# Relaxation rate to the trapped-gas plateau in a blind hole

## The hole and the premises

Water covers a blind round hole in an oxide film, traps the gas inside and is drawn in by capillarity until the compressed gas stops it. I want the rate at which the meniscus settles at its final depth, the plateau.

The hole has diameter $d$ = 100 nm and depth $H$ = 5000 nm. The depth $x$ of the meniscus is measured from the mouth, so $x=0$ is the empty hole and $x=H$ the bottom. My premises are these:

- The liquid at the mouth stays at $P_0$ = 100000 Pa, and the gas also starts at $P_0$ when the mouth closes.
- The gas is ideal, its temperature is constant and its amount is fixed. It neither dissolves nor exchanges vapour with the liquid.
- The contact angle $\theta$ is constant and below a right angle. The capillary pressure is $P_c = 4\gamma\cos\theta/d$, with $\gamma$ the surface tension.
- The wetted length $x$ carries Poiseuille flow of a liquid of viscosity $\mu$ with no slip at the wall. Inertia, gravity, entrance losses and drag in the gas are left out.
- The meniscus is treated as a flat front when volumes are counted.

For the numbers I use a model liquid in place of water, with assumed values $\gamma$ = 0.07 N/m, $\mu$ = 0.001 Pa s and $\theta$ = 40°. They give $P_c$ = 2.14 × 10⁶ Pa. The ratio of the capillary pressure to the starting pressure is

$$r = \frac{P_c}{P_0},$$

which is 21.4 here. All numerical results belong to this model.

The force balance needs two ingredients. In Poiseuille flow the mean speed is $d^2/(32\mu)$ times the pressure gradient, so a column of length $x$ moving at $\dot x$ takes up a pressure difference $32\mu x\dot x/d^2$. Across the meniscus, the liquid pressure is lower than the gas pressure $P_g$ by $P_c$. The pressure difference along the column is therefore $P_0-(P_g-P_c)$, and

$$\frac{32\mu}{d^2}\,x\dot x = P_0+P_c-P_g(x). \tag{1}$$

The gas occupies the length $H-x$, and Boyle's law gives

$$P_g(x)=\frac{P_0H}{H-x}. \tag{2}$$

## Wrong attempt: gas pressure expanded about the empty hole

**This attempt is wrong, and so is its result.** I keep it here to locate the error.

I wanted a linear equation, so I expanded (2) in powers of $x/H$ and kept the first two terms:

$$P_g(x)\approx P_0\left(1+\frac{x}{H}\right). \tag{W1}$$

Put into (1), this gives

$$\frac{32\mu}{d^2}\,x\dot x = P_c-\frac{P_0}{H}\,x. \tag{W2}$$

The right side vanishes at

$$x_w=\frac{P_c}{P_0}\,H, \tag{W3}$$

which I took for the plateau. I then set $x=x_w+\eta$ and dropped the product $\eta\dot\eta$:

$$\frac{32\mu x_w}{d^2}\,\dot\eta=-\frac{P_0}{H}\,\eta .$$

The decay is exponential, with the rate

$$k_w=\frac{d^2P_0}{32\mu Hx_w}=\frac{d^2P_0^2}{32\mu H^2P_c}. \tag{W4}$$

**Wrong answer:** $k_w$ = 58.3 s⁻¹, or a time constant $1/k_w$ = 0.0172 s.

## The symptom

The rate has the right dimensions and a positive sign, so (W4) gives no warning by itself. The plateau does. Equation (W3) puts it at

$$x_w = rH,$$

which is 1.07 × 10⁵ nm in a hole 5000 nm deep. The meniscus would come to rest far beyond the closed end.

The motion shows the same fault. At $x=H$ the gas has no volume left, yet (W1) assigns it the pressure $2P_0$. The right side of (W2) is then $P_c-P_0$, which is positive here, and the meniscus reaches the bottom with the speed

$$\dot x(H)=\frac{d^2(P_c-P_0)}{32\mu H},$$

or 0.128 m/s. Boyle's law forbids this: by (2) the gas pressure grows without bound as $x\to H$, so the meniscus has to stop before the end.

For $r<1$ the false plateau would lie inside the hole, and I would need another test. The amount of gas supplies it. At constant temperature the product of pressure and gas length must keep its starting value $P_0H$. At the false plateau the gas pressure is $P_0+P_c$, and the product is

$$(P_0+P_c)(H-x_w)=P_0H\,(1-r^2).$$

A fraction $r^2$ of the gas is missing. This bookkeeping exposes the slip for every positive $r$, including those for which the plateau looks possible.

## The faulty line

The faulty line is (W1). Its algebra is a correct expansion about $x=0$, but the question concerns small departures from the plateau. The two points are different, and the pressure curve bends between them.

With $u=x/H$, the part of the gas pressure that (W1) discards is

$$P_0\left(\frac{1}{1-u}-1-u\right)=P_0\,\frac{u^2}{1-u}.$$

It is small compared with the retained rise $P_0u$ when $u/(1-u)\ll1$. At the true plateau, derived below, $u/(1-u)=r$. The expansion about the empty hole therefore needs $r\ll1$, whereas here $r$ is 21.4. At the true plateau depth (W1) gives a gas pressure of 1.96 × 10⁵ Pa, while force balance demands 2.24 × 10⁶ Pa.

The later steps, including the removal of $\eta\dot\eta$, are sound for the equation they were applied to. They inherit a false resting point and a false gas stiffness.

## Mended derivation

I first find the plateau from the full gas law, and linearise afterwards.

**Plateau.** At rest, (1) requires $P_g=P_0+P_c$. With (2),

$$\frac{P_0H}{H-x_*}=P_0+P_c ,$$

so that

$$H-x_*=\frac{P_0}{P_0+P_c}\,H,\qquad x_*=\frac{P_c}{P_0+P_c}\,H. \tag{3}$$

This depth lies between $0$ and $H$ for every positive $P_c$. Here it is 4780 nm, and a gas plug 223 nm long remains at the bottom.

**Gas stiffness.** The slope of (2) at the plateau is

$$\left.\frac{dP_g}{dx}\right|_{x_*}=\frac{P_0H}{(H-x_*)^2}=\frac{(P_0+P_c)^2}{P_0H}. \tag{4}$$

At the empty hole the slope is $P_0/H$. Compression has stiffened the gas by the factor $(1+r)^2$.

**Linear equation.** I set $x=x_*+\delta$. The left side of (1) contains $x\dot x=x_*\dot\delta+\delta\dot\delta$, whose second term is of second order. On the right side the constant terms cancel by the definition of $x_*$. To first order,

$$\frac{32\mu x_*}{d^2}\,\dot\delta=-\frac{(P_0+P_c)^2}{P_0H}\,\delta. \tag{5}$$

Hence $\delta\propto e^{-kt}$. The rate is the stiffness divided by the drag coefficient:

$$k=\frac{d^2}{32\mu x_*}\,\frac{(P_0+P_c)^2}{P_0H}.$$

Inserting $x_*$ from (3) gives

$$\boxed{\,k=\frac{d^2\,(P_0+P_c)^3}{32\mu H^2P_0P_c}\,},\qquad P_c=\frac{4\gamma\cos\theta}{d}. \tag{6}$$

For the model hole $k$ = 6.59 × 10⁵ s⁻¹, and the time constant $1/k$ is 1.52 × 10⁻⁶ s.

## Check against the full motion

Equation (1) can be integrated without linearising, which tests (6) independently. I use $u=x/H$, $u_*=x_*/H=r/(1+r)$ and the time scale

$$T_0=\frac{32\mu H^2}{d^2P_0}.$$

Equations (1) and (2) become

$$T_0\,u\dot u=1+r-\frac{1}{1-u}=(1+r)\,\frac{u_*-u}{1-u}. \tag{7}$$

Separating the variables and starting from $u=0$ at $t=0$, I get

$$t=\frac{T_0}{1+r}\left[u_*(1-u_*)\ln\frac{u_*}{u_*-u}-(1-u_*)u+\frac{u^2}{2}\right]. \tag{8}$$

Differentiating the bracket returns $u(1-u)/(u_*-u)$, as (7) requires.

As $u\to u_*$ the logarithm grows without bound while the other terms stay finite. The gap $u_*-u$ thus decays at the rate

$$\frac{1+r}{T_0\,u_*(1-u_*)}=\frac{(1+r)^3}{T_0\,r},$$

which is (6) again. The finite terms fix the prefactor of the tail:

$$x_*-x\simeq x_*\,e^{\,r/2-1}\,e^{-kt}. \tag{9}$$

For $r>2$ the prefactor exceeds $x_*$. It acts as a delay $(r/2-1)/k$, which is 1.47 × 10⁻⁵ s here. This delay belongs to the filling stage, before the exponential tail, and has to be added when I estimate a total time from $k$.

Equation (7) also tells me how close to the plateau the linear law applies. The instantaneous decay rate of the gap is

$$\kappa(u)=-\frac{d}{dt}\ln(u_*-u)=\frac{1+r}{T_0\,u(1-u)},\qquad \frac{\kappa(u)}{k}=\frac{u_*(1-u_*)}{u(1-u)}. \tag{10}$$

When the remaining gap is $x_*/n$ with $n$ = 100, this ratio is 0.832. While the gap shrinks from $x_*/n$ to a tenth of that, (8) gives a mean logarithmic rate of 6.11 × 10⁵ s⁻¹. The rate tends to $k$ as the gap closes. The meniscus reaches the gap $x_*/n$ at $t$ = 2.14 × 10⁻⁵ s after the mouth closes.

## Size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Plateau depth (nm) | 1.07 × 10⁵ | 4780 |
| Gas stiffness at the plateau (Pa/nm) | 20 | 1.01 × 10⁴ |
| Relaxation rate (s⁻¹) | 58.3 | 6.59 × 10⁵ |
| Time constant (s) | 0.0172 | 1.52 × 10⁻⁶ |

Dividing (6) by (W4) gives the error in closed form:

$$\frac{k}{k_w}=\left(1+\frac{P_c}{P_0}\right)^3. \tag{11}$$

In this hole the factor is 1.13 × 10⁴. The wrong attempt makes the relaxation too slow by that factor.

The cube has two sources. The false plateau is deeper than the true one by $x_w/x_*=1+r$, which lengthens the column and raises its drag. The gas stiffness is too low by $(1+r)^2$. Correcting the plateau depth alone, while keeping the slope $P_0/H$, would therefore leave most of the error in place. That half-repair gives 1310 s⁻¹, still too small by a factor of 504.

Equation (11) also shows where the two rates come together: as $r\to0$ their ratio tends to 1. With the same liquid and the same $P_0$, the two rates differ by a factor of 1.1 at a hole diameter of 6.64 × 10⁴ nm. Making the hole narrower raises $r$ and with it the error.

## What changes in the conclusions

The wrong formula misleads me about trends as well as about the size of the rate.

**Diameter.** With $P_c=4\gamma\cos\theta/d$ inserted, (W4) is proportional to $d^3$. Halving the diameter would slow the relaxation by a factor of 8. The mended rate can be written

$$k=\frac{\gamma^2\cos^2\theta}{2\mu H^2P_0}\left(1+\frac{P_0}{P_c}\right)^3. \tag{12}$$

For $P_c\gg P_0$ the bracket tends to 1 and the diameter drops out: the higher drag of a narrower hole is offset by the stiffer gas. Halving the diameter of the present hole multiplies $k$ by 0.935.

**Capillary pressure.** At fixed $d$, $H$, $\mu$ and $P_0$, (W4) falls steadily as $P_c$ rises. The mended rate is proportional to $(1+r)^3/r$. Its logarithmic derivative, $3/(1+r)-1/r$, vanishes at $r=1/2$, where $k$ has its minimum

$$k_{\min}=\frac{27}{4T_0}=\frac{27\,d^2P_0}{128\,\mu H^2}.$$

Below $r=1/2$, a lower $P_c$ shortens the wetted column and reduces its drag, so the rate rises. Above it, a higher $P_c$ stiffens the gas faster than it lengthens the column. The present hole lies on this upper side: better wetting speeds up the final approach, whereas the wrong formula predicts that it slows it down.

The relaxation rate from the mended and the wrong formula is plotted against $r=P_c/P_0$, with $d$ = 100 nm, $H$ = 5000 nm, $\mu$ = 0.001 Pa s and $P_0$ = 100000 Pa held fixed. The two curves come together at small $r$. Beyond $r=1/2$ the mended rate climbs while the wrong one keeps falling, and at the model hole they are a factor of 1.13 × 10⁴ apart.

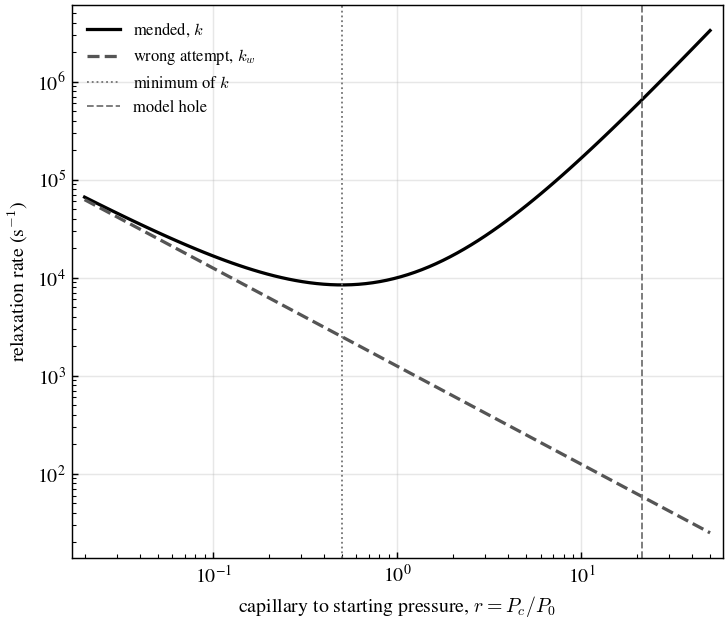

The order of work that prevents the slip is to solve for the resting point with the full gas law, confirm that pressure times gas length still equals $P_0H$, and then take the slope at that point.